# Logarithmic creep of a DRAM storage node in weak inversion

I want the storage-node voltage $V(t)$ of a cell that is being written high, from the moment its n-channel access transistor is in weak inversion. The result will be

$$
V(t)=V_1+\frac{k_BT}{q}\,\ln\!\left[1+\frac{q\,I_1\,t}{C_s\,k_BT}\right],
$$

where $V_1$ and $I_1$ are the node voltage and the transistor current at $t=0$. The bitline must stay several thermal voltages above $V(t)$ up to the last time considered, and I derive the error bound that this condition gives.

## Conventions and premises

I measure all voltages from ground and write $q>0$ for the elementary charge and $v_T=k_BT/q$ for the thermal voltage. The channel runs along $y$, from the storage node at $y=0$ to the bitline at $y=L$, and has width $W$. The depth below the gate dielectric is $z$. The current $I$ counts as positive when it flows from the bitline into the storage node.

1. The wordline, the body and the bitline are held at fixed voltages. The bitline voltage is $V_B>V_1$.
2. The channel is long and in weak inversion. In Poisson's equation I therefore drop the electron charge and the derivatives along $y$.
3. The electrons are nondegenerate, with constant mobility $\mu$. Their quasi-Fermi potential $\varphi$ does not vary with depth, and it equals $V$ at $y=0$ and $V_B$ at $y=L$.
4. The transistor is quasi-static, and no carriers are generated or recombine in the channel. At each instant $I$ is thus the same at every $y$.
5. The storage node has a constant capacitance $C_s$ to nodes at fixed potential. The transistor current is the one current that charges it.
6. The temperature is constant.

## Step 1: how the current depends on the node voltage

By premise 2, the electrostatic potential $\psi(z)$ in the channel follows from a one-dimensional Poisson equation that contains the dopant charge, with boundary values set by the wordline and the body. Neither $V$ nor $V_B$ enters. So $\psi(z)$ stays fixed while the cell charges.

I take the zero of $\psi$ such that the electron density is $n=n_i\,e^{(\psi-\varphi)/v_T}$, with $n_i$ the intrinsic density. Integrating over depth gives the number of electrons per unit area,

$$
N(y)=N_*\,e^{-\varphi(y)/v_T},\qquad N_*=\int n_i\,e^{\psi(z)/v_T}\,dz .
$$

The factor $N_*$ depends on the wordline and body voltages, which are fixed. It is a constant during the write.

The electron current density along $+y$ is $-q\mu n\,d\varphi/dy$. My current $I$ is counted along $-y$, so after integration over depth and width

$$
I=q\,W\mu\,N_*\,e^{-\varphi/v_T}\,\frac{d\varphi}{dy}.
$$

Since $I$ does not depend on $y$, I integrate both sides from $y=0$ to $y=L$ and change the variable on the right to $\varphi$:

$$
I\,L=q\,W\mu\,N_*\int_V^{V_B}e^{-\varphi/v_T}\,d\varphi
=q\,W\mu\,N_*\,v_T\left(e^{-V/v_T}-e^{-V_B/v_T}\right).
$$

With $I_0=q\,W\mu N_*v_T/L$ this reads

$$
I(V)=I_0\left(e^{-V/v_T}-e^{-V_B/v_T}\right).
$$

The node voltage appears in the exponent divided by $v_T$, with no gate-coupling factor. The reason is that $\psi$ is held by the wordline and the body, while $V$ shifts the quasi-Fermi potential at the channel end one for one.

I also check that weak inversion persists. Because $\varphi\ge V$ along the channel, $N(y)\le N_*e^{-V/v_T}$, and this upper limit falls as $V$ rises. If the electron charge may be dropped at the limit set by $V_1$, it may be dropped at every later time.

## Step 2: eliminating the prefactor

The current at $t=0$ is $I_1=I(V_1)$. I define

$$
u=\frac{V-V_1}{v_T},\qquad b=\frac{V_B-V_1}{v_T},\qquad \tau=\frac{C_s v_T}{I_1}.
$$

Dividing $I(V)$ by $I(V_1)$ cancels $I_0$ and a common factor $e^{-V_1/v_T}$:

$$
\frac{I}{I_1}=\frac{e^{-u}-e^{-b}}{1-e^{-b}}.
$$

I have thereby replaced the width, length, mobility and surface potential by one initial current.

## Step 3: the charging equation and its full solution

Charge conservation at the node gives $C_s\,dV/dt=I$. In the scaled variables,

$$
\tau\,\frac{du}{dt}=\frac{e^{-u}-e^{-b}}{1-e^{-b}},\qquad u(0)=0 .
$$

This becomes linear if I use $Y=e^{u}$. Then $dY/dt=Y\,du/dt$, and multiplying the numerator by $Y$ gives

$$
\tau\,\frac{dY}{dt}=\frac{1-Y e^{-b}}{1-e^{-b}}=\frac{e^{b}-Y}{e^{b}-1},\qquad Y(0)=1 .
$$

I write $B=e^b-1$. The difference $e^b-Y$ starts at $B$ and decays exponentially with time constant $B\tau$. Hence $e^b-Y=B\,e^{-t/(B\tau)}$, or

$$
Y(t)=1+B\left(1-e^{-t/(B\tau)}\right),
$$

$$
V(t)=V_1+v_T\ln\!\left[1+B\left(1-e^{-t/(B\tau)}\right)\right].
$$

At $t=0$ this returns $V_1$. As $t\to\infty$ the bracket tends to $1+B=e^b$, and $V$ tends to $V_B$, where the current vanishes.

## Step 4: the logarithmic law and its error

At fixed $t/\tau$ I let the bitline lie ever higher, so that $B\to\infty$. Then $B(1-e^{-t/(B\tau)})\to t/\tau$, and

$$
V_{\log}(t)=V_1+v_T\ln\!\left(1+\frac{t}{\tau}\right).
$$

Inserting $\tau=C_sv_T/I_1$ and $v_T=k_BT/q$ gives the law stated at the start.

For a finite bitline voltage I need a bound. Let

$$
r=e^{-[V_B-V(t)]/v_T}=Y(t)\,e^{-b}
$$

be evaluated at the last time $t$ of interest. Since $Y$ increases, every earlier time $t'$ satisfies $1\le Y(t')\le Y(t)$. The equation for $Y$ then gives two inequalities:

- From $Y(t')\ge1$ I get $\tau\,dY/dt'\le1$.
- From $Y(t')\,e^{-b}\le r$ and $1-e^{-b}<1$ I get $\tau\,dY/dt'\ge1-r$.

Integrating from $0$ to $t$,

$$
1+(1-r)\frac{t}{\tau}\le Y(t)\le1+\frac{t}{\tau}.
$$

The upper limit shows that $V_{\log}\ge V$. The lower limit gives

$$
0\le V_{\log}(t)-V(t)\le v_T\ln\frac{1+t/\tau}{1+(1-r)t/\tau}\le -v_T\ln(1-r).
$$

The last inequality holds because $(1-r)(1+t/\tau)\le1+(1-r)t/\tau$. The error is therefore controlled by the distance from the node to the bitline at the end of the interval. A large distance at $t=0$ alone does not suffice, because $V$ approaches $V_B$ at long times while $V_{\log}$ grows without limit.

## Step 5: what the law says

**Current.** Differentiating $V_{\log}$ and multiplying by $C_s$,

$$
I_{\log}(t)=\frac{I_1}{1+t/\tau}=\frac{C_sv_T}{t+\tau}.
$$

For $t\gg\tau$ the current tends to $C_sv_T/t$, in which $I_1$ no longer appears.

**Creep per decade.** The slope against the decimal logarithm of time is

$$
\frac{dV_{\log}}{d\log_{10}t}=v_T\ln(10)\,\frac{t}{t+\tau},
$$

which rises towards $v_T\ln 10$. Solving the law for time gives $t+\tau=\tau\,e^{(V_{\log}-V_1)/v_T}$, so each further rise of $v_T\ln10$ multiplies $t+\tau$ by ten.

**Choice of the starting point.** I could restart the clock at a later time $t_2$, with voltage $V_2=V_{\log}(t_2)$ and current $I_2=I_1/(1+t_2/\tau)$. The new time constant is $C_sv_T/I_2=\tau+t_2$, and the restarted law gives

$$
V_2+v_T\ln\!\left(1+\frac{t-t_2}{\tau+t_2}\right)
=V_1+v_T\ln\!\left(\frac{\tau+t_2}{\tau}\cdot\frac{\tau+t}{\tau+t_2}\right)
=V_{\log}(t).
$$

The pair $(V_1,I_1)$ can thus be any point on the weak-inversion part of the write. No sharply defined threshold is needed.

## Numerical illustration: slow write test of an embedded DRAM cell

I treat a model cell at 358 K with the bitline held at 1.0 V. I assume a storage capacitance of 10 fF and a weak-inversion starting point at $V_1=$ 0.60 V with $I_1=$ 20 nA. The wordline stays on throughout the test.

The thermal voltage is $v_T=$ 30.9 mV, and the time constant is

$$
\tau=\frac{C_sv_T}{I_1}=15.4\ \text{ns}.
$$

I evaluate the rise above $V_1$ from the logarithmic law and from the full solution of step 3, together with the current $I_{\log}$:

| $t$ (ns) | $V_{\log}-V_1$ (mV) | $V-V_1$ (mV) | $I_{\log}$ (nA) |
|---:|---:|---:|---:|
| 100 | 62.09 | 62.09 | 2.67 |
| 1000 | 129.17 | 129.17 | 0.304 |
| 10000 | 199.78 | 199.76 | 0.0308 |

From the second row to the third the logarithmic law adds 70.6 mV, just under its limit $v_T\ln10=$ 71.0 mV per decade.

At the last time the node has reached 0.800 V. The bitline is still 6.49 thermal voltages higher, so $r=$ 0.00152. The bound of step 4 then allows an error of at most 0.0468 mV, and the actual difference between the two solutions is 0.0233 mV. For this model cell, extending the write from 1000 ns to 10000 ns buys a further 70.6 mV on the storage node according to the full solution.

Beyond $\tau$ the two solutions climb together along a nearly straight line on the logarithmic time axis, until the full solution levels off at the bitline voltage and the logarithmic law rises past it. The curves show $V(t)$ and $V_{\log}(t)$ for the model cell, continued to longer times than in the table, with $T=$ 358 K, $V_B=$ 1.0 V, $C_s=$ 10 fF, $V_1=$ 0.60 V and $I_1=$ 20 nA held fixed.

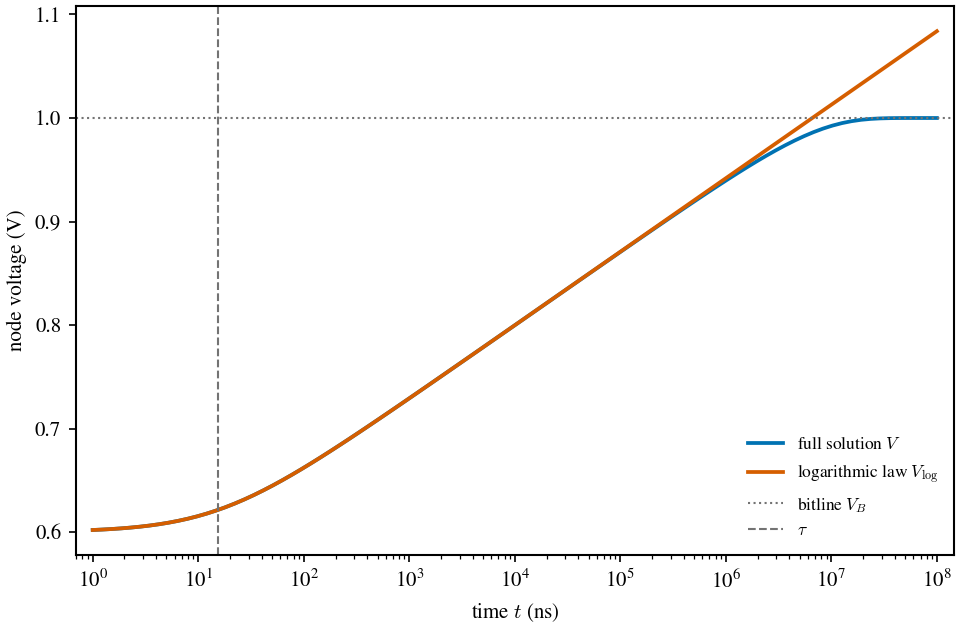

